## Van der Waals energy of oxide-coated wafers

### Problem

Two flat, parallel wafers face each other across a vacuum gap of width $D$. Each wafer is an aluminium body covered by an alumina film of thickness $t=$ 3 nm. The gap is measured from oxide face to oxide face. Both aluminium bodies are treated as half-spaces.

The following model describes the attraction.

- Two units of matter of kinds $i$ and $j$ at distance $r$ have the energy $-C_{ij}/r^6$. This law is taken as instantaneous and is applied at every distance, and the energies of all pairs are added.
- Each material has a uniform number density $n_i$ up to a sharp, smooth boundary. The index $o$ stands for the oxide and $s$ for the substrate, which is aluminium.
- The strength of a pair of materials is expressed by the Hamaker constant $A_{ij}=\pi^2C_{ij}n_in_j$.
- The mixed coefficient obeys the assumed combining rule $C_{os}=\sqrt{C_{oo}C_{ss}}$.

The Hamaker constants are assumed parameters: $A_{oo}=$ 1.5 × 10⁻¹⁹ J for oxide against oxide, and $A_{ss}=$ 4 × 10⁻¹⁹ J for substrate against substrate. The numerical results therefore belong to this model.

The energy $E$ is counted per unit area of one wafer face. It contains the pairs with one member in each wafer, and it is zero at infinite separation.

Find:

1. the energy $E$ and the attractive pressure $p$ at gaps of 0.5 nm, 3 nm and 30 nm;
2. the shares of the energy that come from oxide–oxide, oxide–substrate and substrate–substrate pairs at these gaps;
3. the gap at which the effective Hamaker constant lies midway between its film value and its substrate value;
4. the gaps at which the effective constant departs by 10 % from the film value and by 10 % from the substrate value;
5. the energy at a gap of 3 nm if both oxide films are 6 nm thick.

### Result

The energy per unit area is

$$
E(D)=-\frac{1}{12\pi}\left[\frac{A_{oo}}{D^2}+\frac{2(A_{os}-A_{oo})}{(D+t)^2}+\frac{A_{ss}-2A_{os}+A_{oo}}{(D+2t)^2}\right].
$$

The attractive pressure, counted positive when the wafers pull on each other, is

$$
p(D)=\frac{dE}{dD}=\frac{1}{6\pi}\left[\frac{A_{oo}}{D^3}+\frac{2(A_{os}-A_{oo})}{(D+t)^3}+\frac{A_{ss}-2A_{os}+A_{oo}}{(D+2t)^3}\right].
$$

The effective Hamaker constant is defined by $E=-A_{\text{eff}}/(12\pi D^2)$. It tends to $A_{oo}$ for $D\ll t$ and to $A_{ss}$ for $D\gg t$.

For the given wafers the answers are as follows.

| Gap (nm) | $E$ (J/m²) | $p$ (Pa) | $A_{\text{eff}}$ (J) |
|---|---|---|---|
| 0.5 | −0.0164 | 6.39 × 10⁷ | 1.54 × 10⁻¹⁹ |
| 3 | −6.02 × 10⁻⁴ | 3.46 × 10⁵ | 2.04 × 10⁻¹⁹ |
| 30 | −1.03 × 10⁻⁵ | 643 | 3.49 × 10⁻¹⁹ |

The effective constant is midway between its two limits at $D=$ 8.57 nm. It is 10 % above the film value at 1.09 nm and 10 % below the substrate value at 40.3 nm. With oxide films of 6 nm, the energy at a gap of 3 nm is −5.11 × 10⁻⁴ J/m².

### Derivation of the energy

**Two thin sheets.** Take one unit of kind $i$ and a parallel sheet of kind $j$ at distance $z$. The sheet has thickness $dy$ and infinite lateral extent. A ring of radius $r$ and width $dr$ in the sheet contains $2\pi r\,dr\,n_j\,dy$ units, each at distance $\sqrt{r^2+z^2}$. The sum over the rings requires

$$
\int_0^\infty\frac{2\pi r\,dr}{(r^2+z^2)^3}=\frac{\pi}{2z^4}.
$$

A sheet of kind $i$ and thickness $dx$ contains $n_i\,dx$ units per unit area. The energy per unit area between the two sheets is therefore

$$
d^2E=-\frac{\pi C_{ij}n_in_j}{2z^4}\,dx\,dy=-\frac{A_{ij}}{2\pi z^4}\,dx\,dy.
$$

**Integration over depth.** Let $x$ and $y$ be the depths of the sheets below the oxide faces of the first and second wafer. Their distance is $z=D+x+y$. For all matter deeper than $a$ in the first wafer and deeper than $b$ in the second, the integral over depth is

$$
J(a,b)=\int_a^\infty dx\int_b^\infty dy\,\frac{1}{(D+x+y)^4}
=\int_a^\infty\frac{dx}{3(D+x+b)^3}
=\frac{1}{6(D+a+b)^2}.
$$

With $a=b=0$ and a single material, this gives the energy of two uncoated half-spaces,

$$
E=-\frac{A}{2\pi}\,\frac{1}{6D^2}=-\frac{A}{12\pi D^2}.
$$

**Films and substrates.** The oxide occupies depths from $0$ to $t$, and the substrate occupies depths greater than $t$. An integral over the film is the integral from depth $0$ minus the integral from depth $t$. The contributions are

$$
\begin{aligned}
J_{oo}&=J(0,0)-J(t,0)-J(0,t)+J(t,t)\\
&=\frac16\left[\frac1{D^2}-\frac2{(D+t)^2}+\frac1{(D+2t)^2}\right],\\
J_{os}&=J(0,t)-J(t,t)=\frac16\left[\frac1{(D+t)^2}-\frac1{(D+2t)^2}\right],\\
J_{ss}&=J(t,t)=\frac1{6(D+2t)^2}.
\end{aligned}
$$

The mixed contribution occurs twice: the film of the first wafer acts on the substrate of the second, and the substrate of the first acts on the film of the second. Hence

$$
E=-\frac1{2\pi}\left(A_{oo}J_{oo}+2A_{os}J_{os}+A_{ss}J_{ss}\right).
$$

Collecting the terms with equal denominators gives the stated energy. The coefficient of $1/(D+t)^2$ is $2(A_{os}-A_{oo})$, because each film ends at depth $t$ and is replaced there by substrate. The last coefficient is $A_{ss}-2A_{os}+A_{oo}$, because this replacement takes place in both wafers.

**Pressure.** Moving the wafers apart by $dD$ requires the work $p\,dD$ per unit area against the attraction. This work raises the energy by $dE$, so $p=dE/dD$. Differentiation of each inverse square gives the stated pressure.

### Weights and limits

Multiplication of the energy by $-12\pi D^2$ turns the sum over materials into

$$
A_{\text{eff}}=w_{oo}A_{oo}+w_{os}A_{os}+w_{ss}A_{ss},
$$

with the weights

$$
\begin{aligned}
w_{oo}&=1-\frac{2D^2}{(D+t)^2}+\frac{D^2}{(D+2t)^2},\\
w_{os}&=\frac{2D^2}{(D+t)^2}-\frac{2D^2}{(D+2t)^2},\\
w_{ss}&=\frac{D^2}{(D+2t)^2}.
\end{aligned}
$$

Each weight is positive, since it comes from the integral of a positive function, and the three weights add up to 1. The share of one kind of pair in the energy is its weighted Hamaker constant divided by $A_{\text{eff}}$. For example, the substrate–substrate share is $w_{ss}A_{ss}/A_{\text{eff}}$.

With $u=D/t$ the effective constant becomes

$$
A_{\text{eff}}(u)=A_{oo}+2(A_{os}-A_{oo})\left(\frac{u}{1+u}\right)^2+(A_{ss}-2A_{os}+A_{oo})\left(\frac{u}{2+u}\right)^2.
$$

It depends on the gap and the film thickness through their ratio. A gap defined by a fixed value of $A_{\text{eff}}$ is therefore proportional to $t$.

**Small gap.** For $u\ll1$, expansion to second order gives

$$
A_{\text{eff}}\simeq A_{oo}+\frac{A_{ss}+6A_{os}-7A_{oo}}{4}\left(\frac Dt\right)^2.
$$

The limit is $A_{oo}$, so the film controls the energy. The first correction is quadratic in $D/t$.

**Large gap.** For $t/D\ll1$, expansion to first order gives

$$
A_{\text{eff}}\simeq A_{ss}-4(A_{ss}-A_{os})\frac tD.
$$

The limit is $A_{ss}$, so the substrate controls the energy. The first correction is linear in $t/D$. The substrate limit is a limit of the model with instantaneous interaction at every distance.

### Numerical solution

**Mixed Hamaker constant.** The combining rule and the definition of $A_{ij}$ give

$$
A_{os}=\pi^2\sqrt{C_{oo}C_{ss}}\,n_on_s=\sqrt{A_{oo}A_{ss}}.
$$

Its value is $A_{os}=$ 2.45 × 10⁻¹⁹ J. The two coefficients that multiply the shifted inverse squares are

- $B_1=2(A_{os}-A_{oo})=$ 1.90 × 10⁻¹⁹ J,
- $B_2=A_{ss}-2A_{os}+A_{oo}=$ 6.01 × 10⁻²⁰ J.

**Energy at the middle gap.** At $D=$ 3 nm the distances in the denominators are $D=$ 3 nm, $D+t=$ 6 nm and $D+2t=$ 9 nm. The terms in the square bracket are

- $A_{oo}/D^2=$ 0.0167 J/m²,
- $B_1/(D+t)^2=$ 0.00527 J/m²,
- $B_2/(D+2t)^2=$ 7.42 × 10⁻⁴ J/m².

Their sum is 0.0227 J/m². Division by $-12\pi$ gives $E=$ −6.02 × 10⁻⁴ J/m². The work needed to take the rigid wafers from this gap to infinite separation is $-E$, or 6.02 × 10⁻⁴ J per square metre of wafer face.

**Pressure at the middle gap.** The corresponding terms with inverse cubes are

- $A_{oo}/D^3=$ 5.56 × 10⁶ J/m³,
- $B_1/(D+t)^3=$ 8.79 × 10⁵ J/m³,
- $B_2/(D+2t)^3=$ 8.24 × 10⁴ J/m³.

Since 1 J/m³ equals 1 Pa, division of their sum by $6\pi$ gives $p=$ 3.46 × 10⁵ Pa. The same two calculations at the other gaps complete the table of results.

**Shares of the energy.** Multiplication of each weight by its Hamaker constant and division by $A_{\text{eff}}$ gives the following percentages.

| Gap (nm) | Oxide–oxide (%) | Oxide–substrate (%) | Substrate–substrate (%) |
|---|---|---|---|
| 0.5 | 93.9 | 4.6 | 1.5 |
| 3 | 44.9 | 33.3 | 21.8 |
| 30 | 1.8 | 18.5 | 79.7 |

At the smallest gap, oxide–oxide pairs supply more than nine tenths of the energy. At the middle gap they still supply the largest share, although the gap equals the film thickness. At the largest gap, substrate–substrate pairs supply more than three quarters.

**Midpoint of the crossover.** The required ratio $u$ satisfies

$$
A_{\text{eff}}(u)=\frac{A_{oo}+A_{ss}}2.
$$

This equation has one positive solution. The combining rule gives $B_1=2\sqrt{A_{oo}}(\sqrt{A_{ss}}-\sqrt{A_{oo}})$ and $B_2=(\sqrt{A_{ss}}-\sqrt{A_{oo}})^2$. Both are positive for $A_{ss}>A_{oo}$. The fractions $u/(1+u)$ and $u/(2+u)$ rise with $u$, so $A_{\text{eff}}$ rises steadily from $A_{oo}$ to $A_{ss}$ and takes each intermediate value once.

The target value is 2.75 × 10⁻¹⁹ J. The numerical root is $u=$ 2.86, and the gap is

$D=ut=$ 2.86 × 3 nm = 8.57 nm.

The midpoint thus lies at more than twice the thickness of one oxide film.

The effective constant climbs from the film value to the substrate value as the gap widens, and the crossover stretches over a wide range of gaps on both sides of the midpoint. The curve shows $A_{\text{eff}}$ against $D$, on a logarithmic gap axis, for oxide films of 3 nm with $A_{oo}=$ 1.5 × 10⁻¹⁹ J and $A_{ss}=$ 4 × 10⁻¹⁹ J. The horizontal lines mark these two limits, and the vertical line marks the midpoint gap of 8.57 nm.

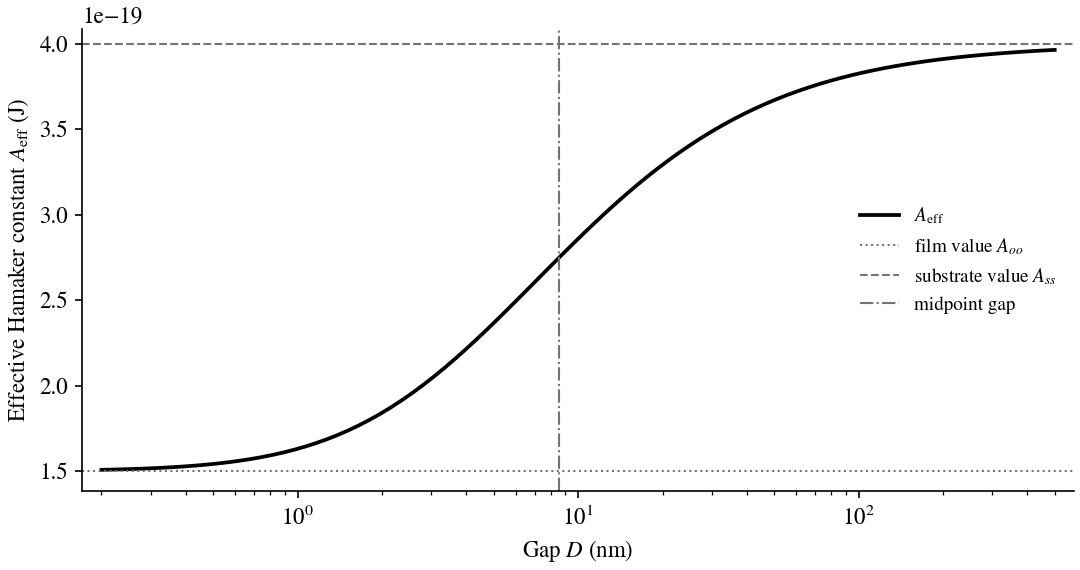

**Departure from the limits.** The condition for the film side is $A_{\text{eff}}=(1+\delta)A_{oo}$, and the condition for the substrate side is $A_{\text{eff}}=(1-\delta)A_{ss}$, with $\delta=$ 10 %.

| Condition | Target $A_{\text{eff}}$ (J) | $u=D/t$ | $D$ (nm) |
|---|---|---|---|
| Film side | 1.65 × 10⁻¹⁹ | 0.365 | 1.09 |
| Substrate side | 3.60 × 10⁻¹⁹ | 13.4 | 40.3 |

The film formula $-A_{oo}/(12\pi D^2)$ meets this tolerance at gaps below the first value. The substrate formula $-A_{ss}/(12\pi D^2)$ meets it at gaps above the second. Between them neither of these two formulas meets this tolerance. The second gap exceeds ten film thicknesses, whereas the first is less than half a film thickness.

**Thicker oxide.** For films of 6 nm at a gap of 3 nm, the distances in the second and third denominators become 9 nm and 15 nm. The energy is

$E=$ −5.11 × 10⁻⁴ J/m².

Its magnitude is 15.0 % smaller than with films of 3 nm. The oxide face has stayed in place, but the substrate with its larger Hamaker constant has moved away from the gap. Since $A_{\text{eff}}$ depends on $D/t$, the midpoint gap increases in proportion to the film thickness, to 17.1 nm.

### Checks on the formula

**Equal materials.** If $A_{oo}=A_{os}=A_{ss}=A$, the second and third coefficients vanish. The energy becomes $-A/(12\pi D^2)$, as required for two uniform half-spaces.

**Empty films.** If the film has no matter, $A_{oo}=A_{os}=0$. The remaining energy is

$$
E=-\frac{A_{ss}}{12\pi(D+2t)^2}.
$$

This is the energy of two substrates whose faces are separated by the gap and both empty layers.

**Work of separation.** The integral of the attractive pressure from $D$ to infinity is

$$
\int_D^\infty p(D')\,dD'=E(\infty)-E(D)=-E(D).
$$

At 3 nm this integral is 6.02 × 10⁻⁴ J/m², in agreement with the energy calculated above.